A one-transistor DRAM cell is written by connecting its storage node to a driven bitline and then lowering the wordline. The falling wordline is coupled capacitively to the storage node. While the access transistor conducts, the bitline replaces the charge that this coupling draws. Once the transistor has cut off, the node floats and follows a fraction of the remaining fall. The resulting downward step of the stored level is the pedestal. We obtain it from conservation of charge, find a ramp rate slow enough to keep the extra drop caused by a finite rate within a chosen tolerance, and compare a stored zero with a stored one.

1. Premises and conventions

Voltages are measured from the low bitline level, which is 0 V. The access transistor is an n-channel device. Its gate is at the wordline voltage VW, one end of its channel is at the bitline voltage VBL, and the other end is at the storage-node voltage VSN. A pedestal is counted positive when the node moves down. The notation [y]₊ means y when y is positive and zero otherwise.

P1. Bitline. An ideal source holds VBL constant throughout the turn-off, at 0 for a zero and at the supply voltage VDD for a one. The write is complete when the turn-off begins, so that VSN = VBL at time t = 0.

P2. Capacitances. The storage node has a constant total capacitance Cs to conductors at fixed potential, namely the cell plate and the body. It has a constant overlap capacitance Cov to the wordline.

P3. Wordline. The wordline falls at a constant rate r > 0 from its high level VH, so that VW = VH − rt, and stops at its low level VL. The levels satisfy VL < VBL + VT < VH.

P4. Threshold. VT is the gate-to-source threshold voltage for a source at VBL and a body at the fixed voltage VB. It may differ between the two data values, but it is held constant during any one turn-off.

P5. Channel current. The gate overdrives at the bitline end and at the storage end are

u = VW − VBL − VT,   w = VW − VSN − VT.   (1)

The current I flowing from the bitline into the storage node follows the square law with a constant gain factor β:

I = (β/2)([w]₊² − [u]₊²).   (2)

With both overdrives positive this is the triode law, and with one positive it is the saturation law. With neither positive the current is zero, which is what abrupt cutoff means here.

P6. Channel charge. The inversion charge follows the voltages without delay and is lumped at the two ends of the channel. With Cch the gate-to-channel capacitance, the bitline end carries −(Cch/2)[u]₊ and the storage end carries −(Cch/2)[w]₊.

P7. Isolation. No current other than I reaches the storage node, so the model has no subthreshold, junction or dielectric leakage. The node stays above VB, which keeps its junction reverse biased.

2. The charge on the storage node

By P2 and P6, the charge belonging to the node is the sum of the charge on Cs, the charge on the node's side of Cov, and the node's share of the channel charge:

Q = Cs VSN + Cov (VSN − VW) − (Cch/2)[w]₊.   (3)

The fixed plate and body potentials add a constant to Q. We omit it, because it cancels from every change of Q. By P7, the charge changes through the channel current and nothing else:

dQ/dt = I.   (4)

The turn-off has two phases, one with w > 0, in which the channel conducts, and one with w ≤ 0, in which it does not. Equations (3) and (4) govern both.

3. Conduction up to cutoff

Define the lag of the storage node behind the bitline as

x = VBL − VSN = w − u.

At t = 0 the lag is zero by P1, and both overdrives equal u₀ = VH − VBL − VT, which is positive by P3.

While w > 0, the channel term in (3) acts as a further capacitance Cch/2 between wordline and node. It is convenient to name the coupling capacitance and the total node capacitance of this phase:

Cg = Cov + Cch/2,   Con = Cs + Cg.

Inserting w from (1) into (3) and collecting terms gives

Q = Con VSN − Cg VW + (Cch/2) VT.

Now differentiate, using dVW/dt = −r and dVSN/dt = −dx/dt. Equation (4) becomes

Con dx/dt = Cg r − I.   (5)

The term Cg r is the displacement current drawn by the falling wordline, which increases the lag. The channel current I reduces it.

Two facts follow from (5). First, the lag cannot become negative. Wherever x = 0 the two overdrives are equal, so I = 0 by (2), and (5) gives dx/dt > 0. Hence x ≥ 0, w ≥ u and I ≥ 0 throughout the phase. The storage node is therefore the lower end of the channel and acts as the source, for a stored one as well as for a stored zero.

Second, the overdrive at the storage end falls steadily. Since w = u + x and du/dt = −r,

dw/dt = −r + (Cg r − I)/Con = −(Cs r + I)/Con < 0.   (6)

Because w ≥ u, the bitline end of the channel empties first, and conduction stops when w reaches zero. Call the storage-node voltage at that instant Vc and the lag xc = VBL − Vc. By (1), cutoff occurs at the wordline voltage

VW = Vc + VT.   (7)

We take this voltage to lie above VL, so that cutoff comes before the end of the ramp. Section 5 gives a sufficient condition.

4. The floating node

At cutoff the channel term of (3) vanishes, and (7) gives VSN − VW = −VT. The charge trapped on the node is therefore

Qc = Cs Vc − Cov VT.   (8)

As long as the device stays off, I = 0 and Q keeps this value. For any later wordline voltage,

Cs VSN + Cov (VSN − VW) = Cs Vc − Cov VT.

Subtract (Cs + Cov) Vc from both sides and move the wordline term to the right:

(Cs + Cov)(VSN − Vc) = −Cov (Vc + VT − VW).

With the coupling ratio

k = Cov/(Cs + Cov),

which lies between 0 and 1, this reads

VSN = Vc − k (Vc + VT − VW).   (9)

The source of the transistor is now falling along with its gate, so we must confirm that the device does stay off. Inserting (9) into (1) gives

w = −(1 − k)(Vc + VT − VW).   (10)

This is negative for every wordline voltage below cutoff, because the node falls by less than the gate does. The lag grows further in this phase, so u = w − x is negative as well. Both ends of the channel remain off, and I = 0 is consistent to the end of the ramp.

Setting VW = VL in (9) gives the drop from cutoff to the end of the ramp:

Vc − VSN(final) = [Cov/(Cs + Cov)] (Vc + VT − VL).   (11)

The bracketed ratio is a capacitive divider, and the last factor is the part of the wordline fall that remains after cutoff.

The drop measured from the written level is the lag at cutoff plus the drop (11). With Vc = VBL − xc,

VBL − VSN(final) = xc + k (VBL − xc + VT − VL)
= k (VBL + VT − VL) + δ,   (12)

where δ = (1 − k) xc ≥ 0. The factor 1 − k arises because a lagging node also delays cutoff, which shortens the remaining fall by xc. The ramp rate enters (12) through δ, and the next step is to bound it.

5. A bound on the lag

Split the conducting phase at the instant u = 0, and call the lag at that instant xa.

Before this instant both overdrives are positive. With w = u + x, equation (2) gives

I = β (ux + x²/2) ≥ βux.

Use u as the independent variable, so that dx/dt = −r dx/du. Equation (5) then gives

dx/du = −Cg/Con + I/(r Con) ≥ −Cg/Con + ux/Vr²,

where we have introduced the voltage

Vr = √(r Con/β).   (13)

Move the last term to the left and multiply by the positive factor exp(−u²/(2Vr²)). The left side becomes a derivative:

d/du [x exp(−u²/(2Vr²))] ≥ −(Cg/Con) exp(−u²/(2Vr²)).

Integrate from u = 0 to u = u₀. The bracket is zero at u₀, where the ramp starts with no lag, and it equals xa at u = 0. The left side therefore integrates to −xa. Changing the sign of both sides reverses the inequality:

xa ≤ (Cg/Con) ∫ exp(−u²/(2Vr²)) du, taken from 0 to u₀.

The integral equals √(π/2) Vr erf(u₀/(√2 Vr)). The error function is less than 1, so

xa < (Cg/Con) √(π/2) Vr.   (14)

After the instant u = 0, the channel conducts in saturation until w reaches zero. Since I ≥ 0, equation (5) limits the growth of the lag to dx/dt ≤ Cg r/Con. In this interval the wordline has fallen by a further amount −u, so

x ≤ xa + (Cg/Con)(−u).

As long as w = u + x ≥ 0, we also have −u ≤ x. Therefore x ≤ xa + (Cg/Con) x. Since 1 − Cg/Con = Cs/Con, this gives x ≤ (Con/Cs) xa. Combining it with (13) and (14) bounds the lag up to and including cutoff:

xc < xmax = (Cg/Cs) √(π r Con/(2β)).   (15)

The wordline can thus fall less than xmax below VBL + VT before the channel closes. Cutoff precedes the end of the ramp, as taken in Section 3, if

xmax < VBL + VT − VL.   (16)

Multiplying (15) by 1 − k = Cs/(Cs + Cov) bounds the extra term in (12):

0 ≤ δ < δmax = [Cg/(Cs + Cov)] √(π r Con/(2β)).   (17)

This bound contains neither VBL nor VT, so it is the same for both data values. It goes to zero as the square root of the ramp rate.

6. The slow-ramp pedestal

As r goes to zero, (15) and (17) show that xc and δ vanish. The node then arrives at cutoff with VSN = VBL, cutoff occurs at the wordline voltage VBL + VT, and (12) becomes

ΔV = [Cov/(Cs + Cov)] (VBL + VT − VL).   (18)

This is the pedestal. The level VBL in it is the storage-node voltage before the drop, and the cell is left at VBL − ΔV. Equation (18) holds under P1 to P7 in the slow-ramp limit. At a finite rate satisfying (16), the total drop lies between ΔV and ΔV + δmax.

To guarantee that δ stays below a chosen fraction ε of the pedestal, require δmax ≤ εΔV. Inserting (17) and (18), cancelling Cs + Cov and squaring gives

r ≤ [2β/(π Con)] [ε (Cov/Cg)(VBL + VT − VL)]².   (19)

Neither VH nor Cch appears in (18), and the charge balance shows why. At the start of the ramp, (3) gives Q = Cs VBL − Cov VT − Cg u₀. At cutoff, (8) with Vc = VBL gives Q = Cs VBL − Cov VT. The difference, Cg u₀, has come from the bitline. It compensates both the overlap coupling over the first part of the fall and the node's share of the channel charge. Applying the divider to the whole swing, as k (VH − VL), would overstate the slow-ramp pedestal by k u₀.

7. Stored zero and stored one

All results in this section are for the slow-ramp limit. Let VT0 be the threshold with the source at 0 and VT1 the threshold with the source at VDD. For a uniformly doped body, the body-effect law relates them:

VT1 = VT0 + γ [√(2φF + VDD − VB) − √(2φF − VB)].   (20)

Here γ > 0 is the body-effect coefficient and 2φF is the surface potential at strong inversion for zero source-to-body bias. VT0 already includes the effect of the body voltage VB. Since VDD is positive, VT1 exceeds VT0.

Equation (18) gives the two pedestals:

ΔV0 = k (VT0 − VL),
ΔV1 = k (VDD + VT1 − VL).   (21)

The stored zero ends at −ΔV0, below the low bitline level, and the stored one ends at VDD − ΔV1. Their pedestals differ by

ΔV1 − ΔV0 = k (VDD + VT1 − VT0) > 0.   (22)

The one is pulled down further because its transistor cuts off earlier in the ramp. Its source is higher by VDD and its threshold is higher by VT1 − VT0, so that much more of the wordline fall acts on a floating node.

The window W between the two stored levels and their midpoint Vmid are

W = VDD − k (VDD + VT1 − VT0),
Vmid = VDD/2 − (ΔV0 + ΔV1)/2.   (23)

Relative to VDD/2, the zero has moved outward to a distance VDD/2 + ΔV0, and the one has moved inward to a distance VDD/2 − ΔV1. The low wordline level cancels from W. Making VL more negative shifts both stored levels down by k times the change and leaves their separation as it was.

By (10), the final overdrive at the storage end for a stored zero is

w = −(1 − k)(VT0 − VL) = −(VT0 − VL) + ΔV0.   (24)

The pedestal thus reduces the margin below threshold at that end by ΔV0. For the same stored zero, P7 requires the body voltage to satisfy VB < −ΔV0.

Finally, the pedestal is a change of voltage at constant charge. The trapped charge (8) does not contain VL. If the wordline is raised back to VBL + VT with the bitline still at VBL, equation (9) returns the node to VBL. The difference in trapped charge between a one and a zero follows from (8):

ΔQ = Cs VDD − Cov (VT1 − VT0) = (Cs + Cov) W.   (25)

Compared with Cs VDD, this charge difference is reduced by the threshold difference acting on Cov. The voltage window is reduced even when the two thresholds are equal.

8. Numerical illustration

Take a supply of VDD = 1.1 V and a model cell. All the device parameters below are assumed, and the results are those of the model.

Capacitances: Cs = 10 fF, Cov = 0.1 fF, Cch = 0.04 fF.
Wordline levels: VH = 2.8 V, VL = −0.2 V.
Threshold: VT0 = 0.7 V at VB = −0.5 V, with γ = 0.3 √V and 2φF = 0.9 V.
Gain factor: β = 0.1 mA/V².

The coupling ratio is k = 0.00990, and (20) gives VT1 = 0.819 V. The cutoff voltages are 0.700 V for the zero and 1.92 V for the one. Both lie between VL and VH, as P3 requires.

For the stored zero, the wordline falls a further 0.900 V after cutoff. By (21) the pedestal is ΔV0 = 8.91 mV, and the cell is left at −8.91 mV, which is above VB.

For the stored one, the wordline falls a further 2.12 V after cutoff. The pedestal is ΔV1 = 21.0 mV, and the cell is left at 1.079 V.

The pedestal of the one is 2.35 times that of the zero. Both are smaller than the 29.7 mV obtained by applying the divider to the whole wordline swing. Their difference is 12.1 mV, of which 10.9 mV comes from the supply voltage and 1.18 mV from the body effect.

By (23), the window is 1.088 V, which is 1.10 % less than VDD, and its midpoint lies 14.9 mV below VDD/2. By (25), the charge difference is 10.99 fC, which is 0.109 % less than Cs VDD.

For three assumed ramp rates, (17) gives the following bounds on the drop in excess of these slow-ramp values.

At r = 0.01 V/ns, a fall time of 300 ns: δmax = 0.474 mV, or 5.3 % of ΔV0 and 2.3 % of ΔV1.
At r = 0.1 V/ns, a fall time of 30 ns: δmax = 1.50 mV, or 17 % of ΔV0 and 7.1 % of ΔV1.
At r = 1 V/ns, a fall time of 3 ns: δmax = 4.74 mV, or 53 % of ΔV0 and 23 % of ΔV1.

At all three rates, condition (16) is met and the node stays above VB. The zero has the smaller pedestal and so sets the stricter limit in (19). For a tolerance of ε = 10 %, that limit is r ≤ 0.0354 V/ns, or a fall time of at least 84.8 ns. The slowest of the three ramps meets it. For the two faster ramps, (18) is a lower bound on the total drop and ΔV + δmax is an upper bound. Even at the fastest rate δmax is smaller than ΔV1 − ΔV0, so at all three rates the stored one is pulled down further than the stored zero.

By (12) and (17), the total drop at a finite rate lies between ΔV and ΔV + δmax, and the figure shows both limits against r for the zero and the one, with the cell parameters above held fixed. The gap between the limits is the same for both data values and grows as √r, but the two ranges remain separate up to the fastest rate, 1 V/ns. The vertical line marks the limit (19) for the zero, r = 0.0354 V/ns, where δmax reaches 10 % of ΔV0.

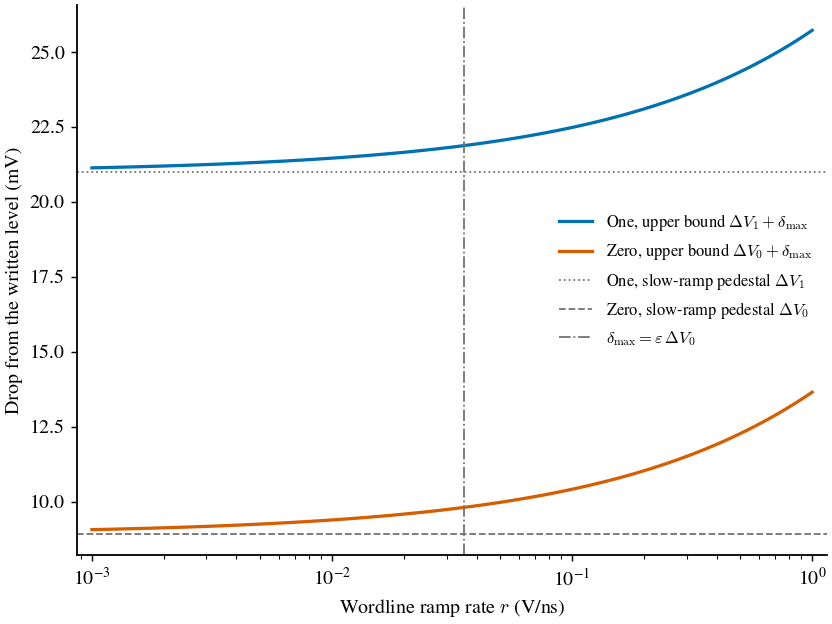

